Johnson's log-derivative method carries a quantum wave across space in sectors of width $2h$. Here it is applied to a single open channel with constant potential $V$ and energy $E$, where the true wave has wave number $k$ and constant amplitude. The wave values $\psi_a,\psi_b,\psi_d$ at three successive sector ends obey $\psi_a+\psi_d=2C\psi_b$. The exact wave has $C=\cos(2kh)$; the recursion replaces this cosine by a ratio of polynomials in $k^2h^2$. For mass 1 u, $k^2=478.5\,(E-V)$, with energy in eV and length in Å. Panel (c) was computed with one fixed $h$, which is to be found.

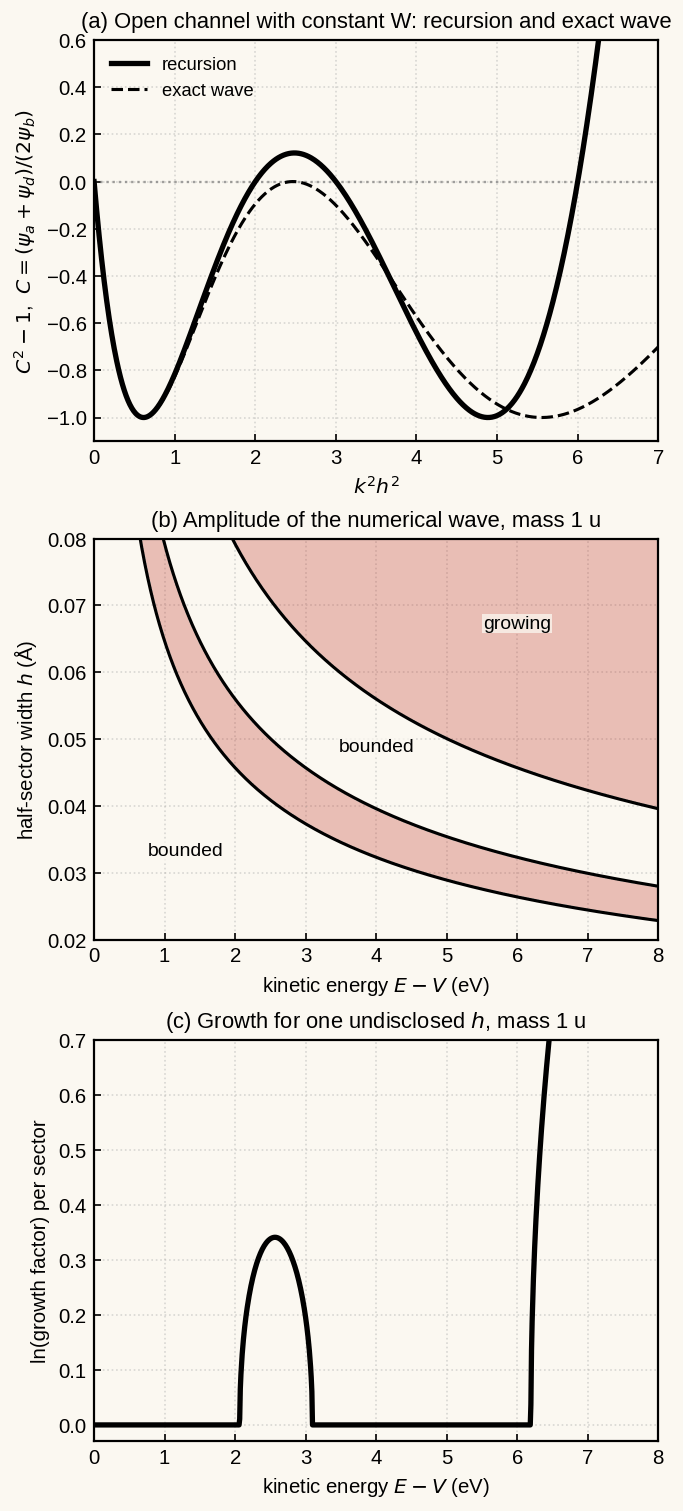

**1. Which parts of the solid curve in panel (a) produce the growth in panel (c)?**

The parts above the zero line. Try a solution that is multiplied by $\lambda$ in each sector: then $\lambda+1/\lambda=2C$. If $C^2<1$, $\lambda$ is a pure phase and the amplitude stays bounded. If $C^2>1$, $\lambda$ is real, and one of the two solutions grows.

The dashed curve is $-\sin^2(2kh)$, so it can touch zero but never cross it. It touches where a sector holds half a wavelength and the wave merely changes sign from one end to the other. There the exact wave has no margin, and the recursion's small error carries $C$ below $-1$. This opens the isolated window of growth.

**2. What is $h$?**

Match the places where growth begins or ends. The solid curve in (a) crosses zero upwards for the last time at $k^2h^2=6$. In (c) the final steep rise starts near 6.2 eV. Hence

$$h=\sqrt{\frac{6}{478.5\times 6.2}}\ \text{Å}\approx 0.045\ \text{Å}.$$

The hump provides two checks. The other crossings in (a) lie at 2 and 3, so the feet of the hump must stand at one third and one half of the energy just used. Read them off in (c). Then draw a horizontal line at this $h$ in panel (b): it should enter and leave the shaded regions at the same three energies.

**3. Could the height of the hump have given $h$? And what if the mass were unknown?**

The height says nothing about $h$. Call the logarithm of the growth factor per sector $\gamma$. In a growing region $|C|=\cosh\gamma$, so panel (a) plots $\sinh^2\gamma$ there. Its middle maximum is about 0.12, which gives

$$\gamma_{\max}=\operatorname{arsinh}\sqrt{0.12}\approx0.34.$$

Compare this with the top of the hump in (c). No value of $h$ was needed: changing $h$ stretches or compresses the curve along the energy axis but leaves its height alone.

The same scaling limits what the positions can tell. Mass and $h$ enter only through the product of mass and $h^2$. A particle of 2 u with $h\approx0.045/\sqrt2\approx0.032$ Å would give exactly the same panel (c). The shape identifies the recursion; the energy scale fixes $h$ only once the mass is known.

**4. Just to the left of the hump, panel (c) shows zero growth. Is the numerical wave accurate there?**

No: its amplitude is bounded, but its phase is badly wrong. Go to $k^2h^2=2$ in panel (a), the left foot of the hump. The solid curve is at zero with $C=-1$, so the numerical wave advances by $\pi$ per sector. The dashed curve is still visibly below zero, because the true advance is only

$$2kh=2\sqrt2\approx2.83\ \text{rad}.$$

The numerical phase therefore gains about 0.31 rad in every sector. After ten sectors, a distance of only 0.9 Å with the $h$ found above, it is almost half a cycle ahead.

So the first foot of the hump marks a sector of about 0.45 wavelength, where the phase has already failed before any growth appears. A sound choice of $h$ must keep the working energies far to the left of that foot, where the solid and dashed curves in (a) merge.